Dear colleague,

You want to know which gas leaves a chlorinated silicon surface during the heating step: SiCl₂, which etches, or recombined Cl₂, which returns the reagent and leaves the silicon behind. The answer turns on two barriers, two prefactors and the chlorine coverage. I begin with a derivation that is wrong because it loses the coverage, and then mend it.

## The model

The modified surface carries SiCl₂ units on a fixed number of sites. Their coverage $\theta$ is the fraction of sites occupied, and it starts at $\theta_0\le 1$. There are two ways out:

- **Etching:** one unit leaves as a molecule, SiCl₂(a) → SiCl₂(g).
- **Recombination:** two neighbouring units meet and give up one chlorine atom each, 2 SiCl₂(a) → Cl₂(g) + 2 SiCl(a). The two remainders are taken to rearrange at once, 2 SiCl(a) → SiCl₂(a) + Si(a).

Each event of either kind therefore lowers the number of units by one. The units are mixed at random, the temperature $T$ is constant, nothing readsorbs, and heating continues until the chlorine is gone. The rate constants are

$$k_p=v_p\,e^{-E_p/(k_BT)},\qquad k_r=v_r\,e^{-E_r/(k_BT)},$$

with $p$ for the etch product and $r$ for the reagent. The number of neighbours and the pair-counting factor are absorbed in $v_r$. I abbreviate

$$\rho=\frac{k_r}{k_p}=\frac{v_r}{v_p}\,e^{(E_p-E_r)/(k_BT)}.$$

For numbers I take $T$ = 800 K and $\theta_0$ = 0.5, with assumed barriers $E_p$ = 2.85 eV and $E_r$ = 2.5 eV and assumed prefactors $v_p$ = 10¹⁶ s⁻¹ and $v_r$ = 10¹⁴ s⁻¹. The results belong to this model and are not measured properties of silicon. They start from $k_p$ = 0.0111 s⁻¹ and $k_r$ = 0.0178 s⁻¹, so $\rho$ = 1.60.

## The wrong attempt

**Everything in this section after the etching rate is wrong for recombined Cl₂.**

Per site, SiCl₂ leaves at the rate $k_p\theta$. Cl₂ leaves at the rate

$$R_r=k_r\theta. \tag{1}$$

The coverage cancels from the branching ratio, and the fraction of units that etch is

$$f_{\text{wrong}}=\frac{k_p\theta}{k_p\theta+k_r\theta}=\frac{1}{1+\rho}. \tag{2}$$

Setting this to 1/2 gives the temperature at which the preferred channel changes:

$$T_{\text{wrong}}=\frac{E_p-E_r}{k_B\ln(v_p/v_r)}. \tag{3}$$

In the model, $f_{\text{wrong}}$ = 0.384 and $T_{\text{wrong}}$ = 882 K. The heating step lies below that temperature, so the verdict is that most of the chlorine returns as Cl₂.

## The symptom

Let the starting coverage tend to zero. A unit without a neighbour cannot recombine, but it can still leave as SiCl₂. The etched fraction must therefore tend to 1. Equation (2) gives $1/(1+\rho)$ at every coverage, and this is less than 1 for every positive $\rho$.

The units give a second sign. With $N_s$ sites per area and $\sigma=N_s\theta$ SiCl₂ units per area, a pair process has the rate $(k_r/N_s)\sigma^2$ per area. Its rate constant $k_r/N_s$ is an area per time, whereas $k_p$ is an inverse time. Their ratio is an area and cannot stand beside the 1 in a branching formula. Writing the coverage as a pure fraction hides this mismatch.

## The faulty line

The fault is in equation (1). Recombination needs two units, so its rate is

$$R_r=k_r\theta^2=(k_r\theta)\,\theta .$$

The constant that competes with $k_p$ is thus $k_r\theta$. Equations (2) and (3) do hold for a reagent released by a single unit at the rate $k_r\theta$. They do not carry over to a pair process.

## The mended derivation

The coverage obeys

$$\frac{d\theta}{dt}=-k_p\theta-k_r\theta^2 .$$

Let $n_p$ be the number of SiCl₂ molecules released per site, so that $dn_p/dt=k_p\theta$. Dividing by the rate of loss of units removes the time:

$$\frac{dn_p}{-d\theta}=\frac{k_p\theta}{k_p\theta+k_r\theta^2}=\frac{1}{1+\rho\theta}. \tag{4}$$

This is the branching at one instant. SiCl₂ leads while $\rho\theta<1$, and Cl₂ leads while $\rho\theta>1$. Since the coverage falls from $\theta_0$ to zero, the whole step yields

$$n_p=\int_0^{\theta_0}\frac{d\theta}{1+\rho\theta}=\frac{\ln(1+\rho\theta_0)}{\rho}.$$

Division by the initial number of units per site gives the etched fraction:

$$\boxed{F=\frac{\ln(1+\rho\theta_0)}{\rho\theta_0}} \tag{5}$$

It tends to 1 as $\theta_0\to0$, as the symptom demanded.

The time-dependent solution gives the same result. The rate equation is solved by

$$\theta(t)=\frac{\theta_0e^{-k_pt}}{1+\rho\theta_0\,(1-e^{-k_pt})},$$

and integrating $k_p\theta(t)$ over all times returns $\theta_0F$.

For the change of preference over the whole step, put $x=\rho\theta_0$. The function $\ln(1+x)/x$ is the mean of $1/(1+u)$ over $0<u<x$, so it falls steadily from 1 towards 0. It equals 1/2 at one value, $x_h$ = 2.51. Solving $\rho\theta_0=x_h$ for the temperature gives

$$\boxed{T_h=\frac{E_p-E_r}{k_B\ln\!\left[x_hv_p/(v_r\theta_0)\right]}} \tag{6}$$

provided the logarithm is nonzero and the quotient is positive. For $E_p>E_r$ this requires $x_hv_p>v_r\theta_0$. Cl₂, with the lower barrier, then prevails below $T_h$, and SiCl₂ prevails above it. This is the inversion: the larger barrier no longer marks the minority channel. For $E_p<E_r$ both the inequality and the order of the channels are reversed.

Even equal prefactors allow an inversion here. With $v_p=v_r$ and $E_p>E_r$, the logarithm in (6) is $\ln(x_h/\theta_0)$, which is positive because $x_h>1\ge\theta_0$. Equation (3) has no finite temperature to offer in that case.

## The size of the error

For the heating step at 800 K, the two formulas give:

| Starting coverage $\theta_0$ | Wrong fraction, eq. (2) | Mended fraction, eq. (5) | Mended / wrong |
|---:|---:|---:|---:|
| 0.1 | 0.384 | 0.928 | 2.41 |
| 0.5 | 0.384 | 0.734 | 1.91 |
| 1 | 0.384 | 0.597 | 1.55 |

At $\theta_0$ = 0.5 the slip lowers the etched fraction by 35.0 percentage points. The silicon removed is 0.367 atoms per site, where the wrong formula predicts 0.192. The sign of the error is general within the model: for $\theta<1$ the integrand $1/(1+\rho\theta)$ exceeds $1/(1+\rho)$, so the slip underestimates etching.

Full starting coverage does not cure it. Cl₂ then leads at first, but the lead passes to SiCl₂ when the coverage has fallen to $1/\rho$ = 0.624. Over the whole step most units still etch.

The change of preference at $\theta_0$ = 0.5 moves from 882 K to $T_h$ = 653 K. Your heating step lies between the two, so the slip names the wrong majority product.

The mended curve reaches one half at a lower temperature than the wrong one, and the heating step at 800 K falls between the two crossings. Plotted is the etched fraction over the whole step against temperature, for $\theta_0$ = 0.5 and the barriers and prefactors assumed above. Both curves rise with temperature, and the mended one lies above the wrong one throughout the range shown.

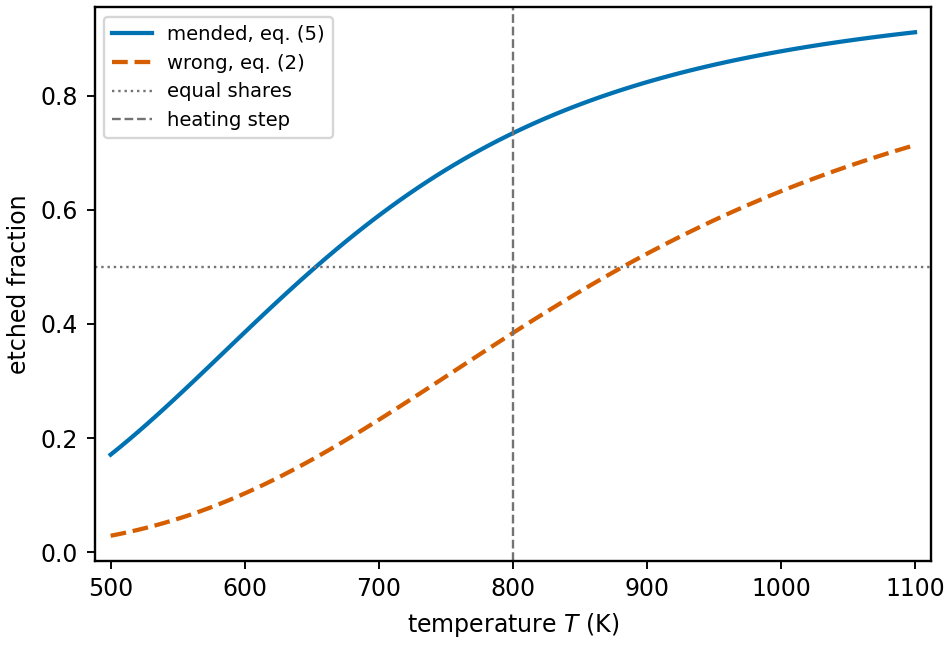

It would also spoil a barrier fit. Suppose you measured the mended fraction 0.734 and inverted equation (2) with the prefactors known. You would infer

$$(E_p-E_r)_{\text{app}}=k_BT\ln\!\left[\frac{v_p}{v_r}\left(\frac1F-1\right)\right],$$

which is 0.247 eV, against the 0.350 eV put into the model. To separate the two rate laws, repeat the step at the same temperature with different starting coverages: equation (2) predicts one etched fraction for all of them, while equation (5) predicts a fraction that rises as the starting coverage falls.